Yang's theorem and the Cooper–Zare parameter: electron detachment from a p shell

Light that detaches an electron from a negative ion, such as O⁻ or F⁻ in a process plasma, sends it out in a pattern described by one number, the asymmetry parameter β. The premises are these. One photon is absorbed, in first order and in the electric dipole approximation. The light is linearly polarised along the unit vector e, taken as the z axis. The sample is randomly oriented, and neither the electron spin nor the orientation of the remaining atom is recorded. The electron leaves along the unit vector u, with polar angle θ and azimuth φ.

1. What symmetry fixes

The dipole amplitude is linear in e, so the emission rate is a quadratic form eᵀT e with a real symmetric tensor T. A random sample supplies no direction of its own. T is therefore unchanged by rotations about u and has the form A·1 + B uuᵀ, with A and B independent of u. The rate is A + B cos²θ, which can be written as

dσ/dΩ = (σ/4π)[1 + β P₂(cos θ)],  P₂(cos θ) = (3cos²θ − 1)/2.  (1)

Here σ is the total cross section. This is Yang's theorem for dipole absorption. In group language, the symmetric product of two vectors contains ranks 0 and 2.

The bracket equals 1 + β at θ = 0 and 1 − β/2 at θ = π/2. Neither value can be negative, so −1 ≤ β ≤ 2.

2. A model with nine angular functions

Represent the p shell by one nonrelativistic electron in a fixed, spherically symmetric, short-range potential, without spin–orbit coupling. With v the unit vector along the position r, the three bound orbitals are

ψₙ = √(3/4π) f(r) (n·v),

where n points along x, y or z and f is real. Random orientation means that the three are equally occupied.

The dipole operator e·r multiplies the angular part by e·v. The product splits as

(e·v)(n·v) = (e·n)/3 + [(e·v)(n·v) − (e·n)/3].

The first term has angular momentum 0 and the bracket has angular momentum 2. Three p functions, one s function and five d functions thus close the problem.

An electron detected with wave number k and energy E = ħ²k²/(2mₑ) has the final state

ψₖ = Σ (2L + 1) i^L exp(−iδ_L) g_L(r) P_L(u·v),

summed over angular momenta L, with Legendre polynomials P_L. The real radial functions behave at large r as sin(kr − Lπ/2 + δ_L)/(kr). This convention defines the phase shifts δ_L modulo π; a choice of δ_L then fixes the signs of the radial integrals

R_L = ∫ g_L(r) f(r) r³ dr, from 0 to ∞.

Write R_s and R_d for L = 0 and 2, and set S = R_s exp(iδ₀), D = R_d exp(iδ₂) and Δ = δ₂ − δ₀.

Integrating an angular function of rank L against (2L + 1)P_L(u·v) returns 4π times its value at u. The d wave also carries (−i)² = −1. Apart from a common factor √(4π/3), the amplitudes ⟨ψₖ|e·r|ψₙ⟩ are

M_z = S − D(3cos²θ − 1),
M_x = −3D sin θ cos θ cos φ,
M_y = −3D sin θ cos θ sin φ.

The orbitals are occupied incoherently, so their intensities add:

|M_x|² + |M_y|² + |M_z|² = R_s² + 2R_d² + (2R_d² − 4R_s R_d cos Δ) P₂(cos θ).  (2)

This has the form (1). With the ratio η = R_d/R_s,

β = (2η² − 4η cos Δ)/(1 + 2η²).  (3)

The model shows why randomness matters. Give p_z the weight w_z and each of the other orbitals the weight w_⊥. The pattern then contains the term 9R_d²(w_z − w_⊥)cos⁴θ, which cancels at equal weights.

A pure s wave gives β = 0 and a pure d wave gives β = 1. Negative values require interference. For Δ = 0, the ratio η = 1/2 cancels the amplitude S − 2D along the polarisation and gives β = −1. The ratio η = −1 cancels the amplitude S + D across it and gives β = 2. The model reaches both of Yang's bounds.

3. Comparison with a general shell

Let the bound electron have angular momentum l, with all magnetic quantum numbers m equally occupied. The operator cos θ conserves m and leads to L = l ± 1, labelled by the subscripts + and −. Its matrix elements between spherical harmonics are

c₊ = √{[(l + 1)² − m²]/[(2l + 1)(2l + 3)]},
c₋ = √{[l² − m²]/[(2l − 1)(2l + 1)]}.

The amplitude from state m is proportional to the sum of (−i)^L exp(iδ_L) R_L c_L Y_Lm(u) over the two channels. Summed over m, c₊² gives (l + 1)/3 and c₋² gives l/3. By orthonormality, the intensity integrated over all directions is

N = [l R₋² + (l + 1)R₊²]/3.

At θ = 0 the harmonics with m ≠ 0 vanish and Y_L0 = √[(2L + 1)/4π]. The intensity there is

I₀ = |l R₋ exp(iδ₋) − (l + 1)R₊ exp(iδ₊)|²/[4π(2l + 1)].

Equation (1) requires 1 + β = 4πI₀/N. Expanding the square gives the Cooper–Zare formula:

β = [l(l − 1)R₋² + (l + 1)(l + 2)R₊² − 6l(l + 1)R₊R₋ cos(δ₊ − δ₋)] / {(2l + 1)[l R₋² + (l + 1)R₊²]}.  (4)

For l = 1, with R₋ = R_s and R₊ = R_d, this reduces to (3).

4. Radial integrals in closed form

Assume now that the potential acts on the p wave alone and is confined to a core of radius a. The s and d waves are then free: Δ = 0, and g_L is the spherical Bessel function j_L(kr). For a binding energy E_b = ħ²κ²/(2mₑ), the bound solution outside the core is

f = exp(−ρ)(1/ρ + 1/ρ²),  ρ = κr.

Its normalisation constant cancels in β and is dropped. Assume that inside the core f stays within a fixed multiple of its edge value, which scales as 1/a². The core's contribution to R_L then vanishes at least as fast as a², and we take the limit a → 0 at fixed E_b.

Put q = k/κ and ε = q² = E/E_b. Start from the integral

G(q) = ∫ j₁(qρ) f ρ² dρ = q/(1 + q²).

The Bessel recurrences j₀(z) = 2j₁/z + j₁′ and j₂(z) = j₁/z − j₁′ give

κ⁴R_s = 2G/q + G′ = (3 + ε)/(1 + ε)²,
κ⁴R_d = G/q − G′ = 2ε/(1 + ε)².

Hence η = 2ε/(3 + ε), and (3) becomes

β = −8ε/(3 + 2ε + 3ε²).  (5)

By (2), the d wave carries a share

2η²/(1 + 2η²) = 8ε²/[3(3 + 2ε + 3ε²)]

of the total cross section. Near threshold this share starts as 8ε²/9, whereas β starts as −8ε/3. Interference is linear in the d amplitude, so the pattern departs from isotropy at a lower order in energy than the d share grows.

In this model β is negative at every E > 0, so emission across the polarisation is favoured. At E = E_b, β reaches −1 and the pattern is proportional to sin²θ.

5. Numbers for two model ions

Take assumed binding energies of 1.5 eV for ion A and 3.5 eV for ion B, as model stand-ins for O⁻ and F⁻. The results belong to these models and not to the real ions. The decay lengths 1/κ are 0.159 nm and 0.104 nm. Equation (5) and the d share give:

E (eV) | β, ion A | d share, ion A (%) | β, ion B | d share, ion B (%)
0.05 | -0.087 | 0.0965 | -0.038 | 0.0180
0.2 | -0.321 | 1.43 | -0.146 | 0.279
0.5 | -0.667 | 7.41 | -0.341 | 1.63
1.5 | -1.000 | 33.3 | -0.778 | 11.1

Suppose a small detector on the polarisation axis compares the two ions, each at an electron energy of 0.5 eV. It receives 1 + β times the signal of an isotropic source of equal total yield: 0.333 for A and 0.659 for B. Treating both as isotropic would overstate the yield of B relative to A by a factor of 1.98.

The plot below shows β from (5) and the d share, as a fraction, against electron energy for the binding energies 1.5 eV (A) and 3.5 eV (B). Near threshold β falls linearly while the d share grows only quadratically, and each β curve touches the bound −1 where E equals that ion's binding energy. The height of a β curve above this bound is the axial signal 1 + β, which at the marked energy of 0.5 eV is larger for B than for A.

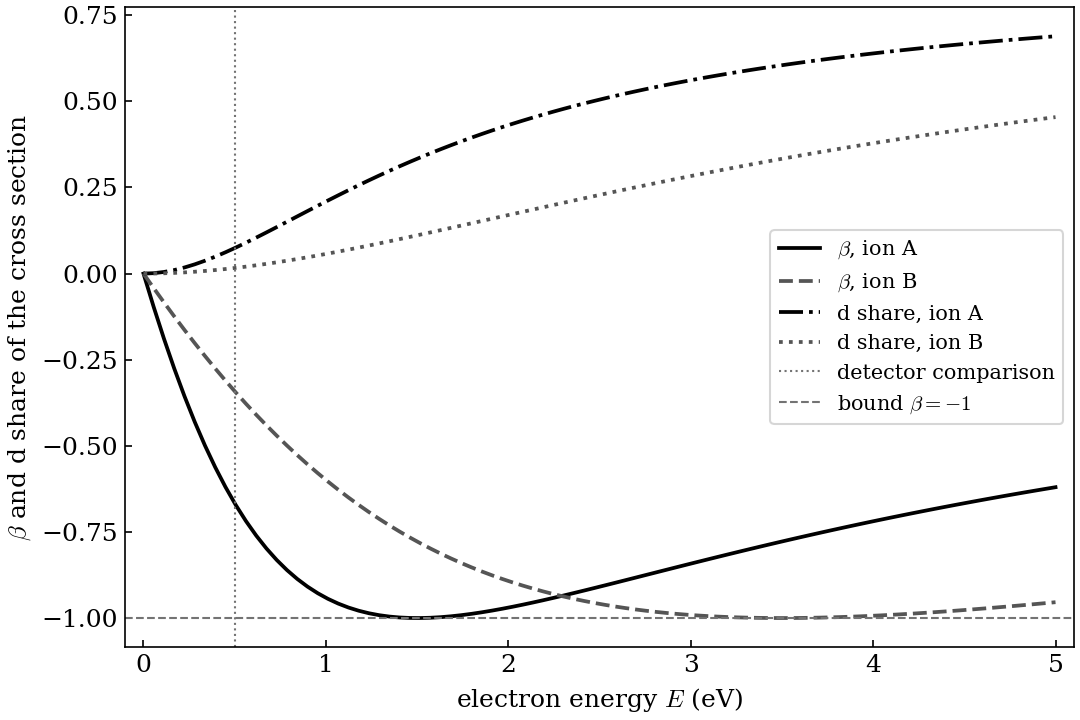

The bias disappears where P₂ vanishes, at cos²θ = 1/3 or θ = 54.7°. There (1) gives dσ/dΩ = σ/4π for any β. This choice of detector angle rests on the premises of Yang's theorem and is independent of the potential and binding energies assumed in the model.